\section*{Locking range of an injected LC oscillator, derived twice}

\subsection*{The circuit and the claim}

A transmitter contains an LC oscillator and a power amplifier. In the test treated here, an external source drives the amplifier with a steady tone, and the control loop of the oscillator is open. Part of the amplifier's output current leaks into the oscillator's tank. The frequency of this injected current is therefore fixed and does not follow the oscillator.

The tank is a parallel connection of $R$, $L$ and $C$, with
\begin{equation}
\omega_0=\frac{1}{\sqrt{LC}},\qquad Q=\omega_0RC=\frac{R}{\omega_0L}.
\end{equation}
Two currents enter it. The active device supplies a current of fixed amplitude $I_{osc}$, in phase with the tank voltage. The amplifier supplies a current of amplitude $I_{inj}$ at angular frequency $\omega_{inj}$. Both amplitudes refer to the fundamental, and harmonics of the voltage are left out of the model. The abbreviations are
\begin{equation}
k=\frac{I_{inj}}{I_{osc}}<1,\qquad \Delta\omega=\omega_{inj}-\omega_0,\qquad \gamma=\frac{\omega_0}{2Q}.
\end{equation}
Signals are real parts of phasors times $e^{j\omega t}$. The angle $\theta$ is the phase of the injected current minus the phase of the tank voltage. The oscillator is locked when $\theta$ is constant.

The claim has two parts. Locked states exist for $|\Delta\omega|\le\omega_L$, where
\begin{equation}
\omega_L=\frac{\omega_0}{2Q}\,\frac{k}{\sqrt{1-k^2}} .
\label{claim}
\end{equation}
For weak injection, $k\ll1$, and $|\Delta\omega|>\omega_L$, the phase slips at the beat frequency
\begin{equation}
\Omega=\sqrt{\Delta\omega^2-\omega_L^2}.
\label{beat}
\end{equation}
Route B adds that one locked state is stable against small disturbances throughout $|\Delta\omega|<\omega_L$ if $k\le1/\sqrt2$.

\subsection*{Route A: phasors and a tangent line}

\paragraph{Step 1. What the tank demands.}
The tank admittance is
\begin{equation}
Y=\frac1R+j\omega C+\frac{1}{j\omega L}
=\frac1R\left[1+jQ\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right)\right].
\label{Y}
\end{equation}
The total current is $Y$ times the voltage, so it leads the voltage by an angle $\alpha$ with
\begin{equation}
\tan\alpha=Q\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right).
\label{tank}
\end{equation}

\emph{Stop and predict.} With no injection, at which frequency does the oscillator run?

The total current is then the device current alone, which is in phase with the voltage. Hence $\alpha=0$, and \eqref{tank} gives $\omega=\omega_0$. To run at any other frequency, the tank needs a total current that is turned away from the voltage. The injected current has to do the turning.

\paragraph{Step 2. What the currents can supply.}
Take the voltage phasor as real and positive. The device current is then $I_{osc}$, the injected current is $I_{inj}e^{j\theta}$, and the total is
\begin{equation}
I_T=I_{osc}\left(1+k\,e^{j\theta}\right),\qquad
\tan\alpha=\frac{k\sin\theta}{1+k\cos\theta}.
\label{supply}
\end{equation}
The denominator is positive because $k<1$, so $\alpha$ lies between $-\pi/2$ and $\pi/2$.

\emph{Stop and predict.} Which $\theta$ turns the total current furthest? A first guess is $\theta=\pi/2$, where the injected current is perpendicular to the device current. Test the guess against the geometry before reading on.

As $\theta$ varies, the tip of $I_T/I_{osc}$ moves on a circle of radius $k$ centred at 1 in the complex plane. The ray from the origin to the tip makes the angle $\alpha$ with the real axis. This angle is largest when the ray touches the circle as a tangent. The radius to the point of contact is then perpendicular to the ray, so the origin, the centre and the point of contact form a right triangle. Its hypotenuse is 1 and the side opposite $\alpha$ is $k$:
\begin{equation}
\sin\alpha_{max}=k,\qquad
\tan\alpha_{max}=\frac{k}{\sqrt{1-k^2}}.
\label{tangent}
\end{equation}
Perpendicularity of radius and ray means $\mathrm{Re}[e^{-j\theta}(1+ke^{j\theta})]=0$, that is,
\begin{equation}
\cos\theta=-k .
\end{equation}
The injected current is perpendicular to the \emph{total} current, not to the device current. The angle $\theta$ at the edge therefore exceeds $\pi/2$, and the first guess holds in the limit $k\to0$.

\paragraph{Step 3. Matching demand and supply.}
As $\theta$ runs around the circle, $\tan\alpha$ takes every value between $-\tan\alpha_{max}$ and $+\tan\alpha_{max}$ by continuity, and none outside. A locked state at $\omega=\omega_{inj}$ thus exists if and only if
\begin{equation}
Q\left|\frac{\omega_{inj}}{\omega_0}-\frac{\omega_0}{\omega_{inj}}\right|
\le\frac{k}{\sqrt{1-k^2}} .
\label{exists}
\end{equation}
Equality is a quadratic equation for each edge. With $s=k/\sqrt{1-k^2}$, the positive solutions are
\begin{equation}
\omega_\pm=\omega_0\left[\sqrt{1+\left(\frac{s}{2Q}\right)^2}\pm\frac{s}{2Q}\right].
\label{edges}
\end{equation}

\emph{Stop and predict.} What is half the distance between the edges?

The square root cancels in the difference:
\begin{equation}
\frac{\omega_+-\omega_-}{2}=\frac{\omega_0}{2Q}\,\frac{k}{\sqrt{1-k^2}}=\omega_L .
\end{equation}
This half-width follows from \eqref{Y} without any expansion in frequency. The midpoint of the range lies above $\omega_0$ by $\omega_0[\sqrt{1+(s/2Q)^2}-1]$, which is of second order in $s/2Q$. To first order the edges are $\omega_0\pm\omega_L$, and \eqref{claim} is the one-sided range.

\paragraph{Step 4. The beat outside the range.}
Near $\omega_0$ the bracket in \eqref{tank} is $2(\omega-\omega_0)/\omega_0$ to first order, so $\tan\alpha=(\omega-\omega_0)/\gamma$. Outside the range $\theta$ drifts. Now assume that the drift is slow enough for the tank to obey this relation at each instant, with $\omega$ the momentary frequency of the voltage.

\emph{Stop and predict.} What is that momentary frequency in terms of $\omega_{inj}$ and $\theta$?

The voltage phase is the injected phase minus $\theta$, so the frequency is $\omega_{inj}-\dot\theta$. Inserting it and using \eqref{supply},
\begin{equation}
\dot\theta=\Delta\omega-\gamma\,\frac{k\sin\theta}{1+k\cos\theta}.
\label{gen}
\end{equation}
For $k\ll1$ the denominator is 1 and $\omega_L=\gamma k$, both to leading order. This leaves Adler's equation,
\begin{equation}
\dot\theta=\Delta\omega-\omega_L\sin\theta .
\label{adler}
\end{equation}
Let $\Delta\omega>\omega_L$. The right side is then positive for every $\theta$, and one full slip takes the time
\begin{equation}
T_b=\int_{-\pi}^{\pi}\frac{d\theta}{\Delta\omega-\omega_L\sin\theta}.
\end{equation}
With $u=\tan(\theta/2)$ one has $\sin\theta=2u/(1+u^2)$ and $d\theta=2\,du/(1+u^2)$. Completing the square gives
\begin{equation}
T_b=\frac{2}{\Delta\omega}\int_{-\infty}^{\infty}
\frac{du}{\left(u-\omega_L/\Delta\omega\right)^2+1-\omega_L^2/\Delta\omega^2}
=\frac{2\pi}{\sqrt{\Delta\omega^2-\omega_L^2}} .
\label{period}
\end{equation}
Hence $\Omega=2\pi/T_b$ is \eqref{beat}. For $\Delta\omega<-\omega_L$, replacing $\theta$ by $-\theta$ and $\Delta\omega$ by $-\Delta\omega$ leaves \eqref{adler} unchanged, so the same $\Omega$ results.

\subsection*{Route B: envelope dynamics and a discriminant}

This route starts again from the circuit equation in time. It uses neither the impedance angle nor the tangent construction.

\paragraph{Step 1. From the circuit to a slow envelope.}
Kirchhoff's current law, differentiated once and divided by $C$, reads
\begin{equation}
\ddot v+\frac{\omega_0}{Q}\dot v+\omega_0^2v=\frac1C\,\frac{di_T}{dt}.
\end{equation}
Write $v=\mathrm{Re}[A(t)e^{j\omega_{inj}t}]$ and $i_T=\mathrm{Re}[J(t)e^{j\omega_{inj}t}]$. Then
\begin{equation}
\ddot A+\left(2j\omega_{inj}+\frac{\omega_0}{Q}\right)\dot A
+\left(\omega_0^2-\omega_{inj}^2+\frac{j\omega_{inj}\omega_0}{Q}\right)A
=\frac{\dot J+j\omega_{inj}J}{C}.
\end{equation}
Assume that $A$ and $J$ change little in one carrier period, that $Q\gg1$, and that $|\Delta\omega|\ll\omega_0$. Then $\ddot A$, $(\omega_0/Q)\dot A$ and $\dot J$ drop out, and $\omega_0^2-\omega_{inj}^2$ becomes $-2\omega_{inj}\Delta\omega$. Division by $2j\omega_{inj}$, with $1/(2C)=\gamma R$, gives
\begin{equation}
\dot A=-(\gamma+j\Delta\omega)A+\gamma RJ .
\label{env}
\end{equation}

\paragraph{Step 2. Amplitude and phase.}
Take the injected phasor as real. The device current has the phase of $A$, so $J=I_{osc}A/|A|+I_{inj}$. Put $A=RI_{osc}\,x\,e^{-j\theta}$, where $x>0$ is the amplitude relative to its free-running value.

\emph{Stop and predict.} Which component of the injected current changes the amplitude, and which one changes the phase?

Insert $A$ into \eqref{env}, divide by $RI_{osc}$ and multiply by $e^{j\theta}$. The real and imaginary parts are
\begin{equation}
\dot x=-\gamma\,(x-1-k\cos\theta),\qquad
\dot\theta=\Delta\omega-\gamma\,\frac{k\sin\theta}{x}.
\label{flow}
\end{equation}
The component in phase with the voltage changes the amplitude, and the component in quadrature changes the phase.

\paragraph{Step 3. Locked states as roots for the amplitude.}
Set both rates to zero and write $\delta=\Delta\omega/\gamma$:
\begin{equation}
k\cos\theta=x-1,\qquad k\sin\theta=\delta x .
\label{fixed}
\end{equation}

\emph{Stop and predict.} How can $\theta$ be removed without maximizing anything?

Square and add. The result is a quadratic equation for the amplitude,
\begin{equation}
(1+\delta^2)x^2-2x+(1-k^2)=0,\qquad
x_\pm=\frac{1\pm\sqrt D}{1+\delta^2},
\label{quad}
\end{equation}
with $D=1-(1+\delta^2)(1-k^2)$. Since $k<1$, the sum and the product of the roots are positive. Real roots are thus positive amplitudes, and \eqref{fixed} assigns one angle $\theta$ to each. Locked states exist if and only if $D\ge0$:
\begin{equation}
\delta^2\le\frac{1}{1-k^2}-1=\frac{k^2}{1-k^2},
\qquad\text{that is,}\qquad |\Delta\omega|\le\gamma\,\frac{k}{\sqrt{1-k^2}}=\omega_L .
\end{equation}
This is \eqref{claim} again. At the edge the two roots merge at $x=1-k^2$.

\paragraph{Step 4. Which state is stable?}
Linearize \eqref{flow} about a locked state. The matrix of derivatives with respect to $(x,\theta)$ is
\begin{equation}
M=\gamma\begin{pmatrix}-1&-k\sin\theta\\[2pt] k\sin\theta/x^2&-k\cos\theta/x\end{pmatrix}.
\end{equation}
With \eqref{fixed} and \eqref{quad},
\begin{equation}
\det M=\gamma^2\,\frac{x-(1-k^2)}{x^2},\qquad
\mathrm{tr}\,M=-\gamma\,\frac{2x-1}{x}.
\label{stab}
\end{equation}
Small disturbances decay when the determinant is positive and the trace is negative.

\emph{Stop and predict.} Does the larger or the smaller amplitude survive?

The product of the roots gives $1-k^2=(1+\delta^2)x_+x_-$. Therefore
\begin{equation}
x_\pm-(1-k^2)=x_\pm\left[1-(1+\delta^2)x_\mp\right]=\pm x_\pm\sqrt D .
\end{equation}
The state $x_-$ has a negative determinant inside the range and is unstable. The state $x_+$ has a positive one. Its trace is negative if $x_+>1/2$. Since $x_+>1-k^2$ inside the range, this holds throughout if $k\le1/\sqrt2$.

For $1/\sqrt2<k<1$, $x_+$ falls as $\delta^2$ grows and reaches $1/2$ before the roots merge. Setting $x=1/2$ in \eqref{quad} gives $\delta^2=4k^2-1$. The stable range is then
\begin{equation}
|\Delta\omega|<\gamma\sqrt{4k^2-1},\qquad \frac{1}{\sqrt2}<k<1,
\label{strong}
\end{equation}
and $\omega_L$ bounds the existence of locked states, not their stability.

How much of the locking range remains stable as the injection grows? The plot shows the largest detuning at which locked states exist and the limit up to which one of them is stable, both in units of $\gamma$, against $k$. The two limits coincide up to $k=1/\sqrt2$; beyond it they separate, and between them locked states exist but none is stable.

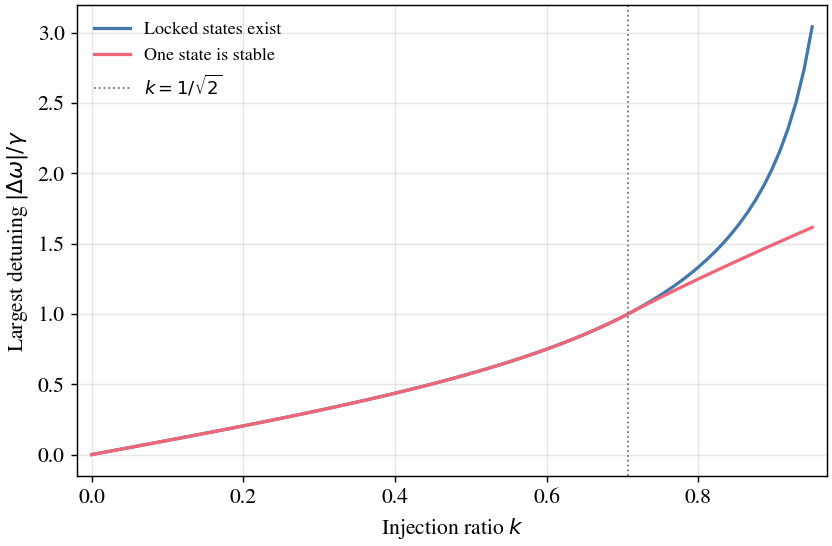

\paragraph{Step 5. The beat as a uniform rotation.}
The first equation of \eqref{flow} pulls $x$ toward a value between $1-k$ and $1+k$. After the start-up transient $x=1$ to leading order in $k$, and the second equation becomes \eqref{adler} with $\omega_L=\gamma k$. The ratio $\Delta\omega/\omega_L>1$ is held fixed in this limit.

Instead of integrating over $\theta$, let $z=e^{j\theta}$. Then \eqref{adler} turns into
\begin{equation}
\dot z=j\Delta\omega\,z-\frac{\omega_L}{2}(z^2-1)
=-\frac{\omega_L}{2}(z-z_1)(z-z_2),\qquad
z_{1,2}=\frac{j(\Delta\omega\pm\Omega)}{\omega_L},
\end{equation}
with $\Omega=\sqrt{\Delta\omega^2-\omega_L^2}$.

\emph{Stop and predict.} Which combination of $z$, $z_1$ and $z_2$ obeys a linear equation?

Try $w=(z-z_1)/(z-z_2)$. Its logarithmic derivative is
\begin{equation}
\frac{\dot w}{w}=\frac{\dot z}{z-z_1}-\frac{\dot z}{z-z_2}
=-\frac{\omega_L}{2}(z_1-z_2)=-j\Omega .
\end{equation}
So $w$ rotates uniformly at the rate $\Omega$. The map from $z$ to $w$ is one-to-one and carries the unit circle to a circle about the origin, because $|w|$ is constant along the motion. One turn of $w$ is one slip of $\theta$, and the beat frequency is $\Omega$, as in \eqref{beat}.

\subsection*{Numbers for a model transmitter}

Let the tank resonate at 2.4 GHz. Assumed model values are $Q=10$, $I_{osc}=2$ mA and $I_{inj}=0.1$ mA, so $k=0.0500$. Angular frequencies are divided by $2\pi$ throughout.

\emph{Stop and predict.} Does a tone 10 MHz above resonance capture this oscillator?

The one-sided range is $\omega_L/2\pi=6.01$ MHz, so the tone lies outside. By \eqref{edges}, the midpoint of the range is 7.52 kHz above the resonance. The weak-injection formula \eqref{beat} gives a beat of 7.99 MHz. The mean frequency of the oscillator is the tone frequency minus the beat frequency, which is 2.01 MHz above its free-running value. The amplifier pulls the oscillator toward the tone without locking it.

\paragraph{Problem 1.} Which injected current puts the edge of the range at this tone?

\emph{Solution.} Set $s=2Q\Delta\omega/\omega_0$ in $s=k/\sqrt{1-k^2}$ and invert: $k=s/\sqrt{1+s^2}$. This gives $I_{inj}=0.166$ mA.

\paragraph{Problem 2.} The injection is raised to an assumed ratio $k=0.8$. How far do locked states exist, and how far is one of them stable?

\emph{Solution.} They exist up to 160 MHz by \eqref{claim}. Since $k>1/\sqrt2$, \eqref{strong} applies, and stability ends at 150 MHz.

\subsection*{What each route assumes}

\paragraph{Both routes.} The tank is linear, the device current has fixed amplitude and the phase of the voltage, harmonics are left out, $k<1$, and the injected frequency is independent of the oscillator. The derivations are independent in method, not in these circuit premises.

\paragraph{Route A.} The half-width needs a steady state and the full tank admittance, with no condition on $Q$. Centring the range on $\omega_0$ needs $s/2Q\ll1$. The argument proves that locked states exist but does not test their stability. The beat further needs $k\ll1$, a tone near resonance, and a tank that follows the drifting phase at each instant.

\paragraph{Route B.} In a locked state $\dot A$, $\ddot A$ and $\dot J$ vanish, so of the assumptions behind \eqref{env} the existence range uses $|\Delta\omega|\ll\omega_0$. The stability and the beat also use the slow envelope and $Q\gg1$. In return the amplitude is free to move, and the stability of each locked state follows. The beat needs $k\ll1$ at fixed $\Delta\omega/\omega_L>1$. That the amplitude stays near its free-running value is then a result of \eqref{flow}, not a further premise.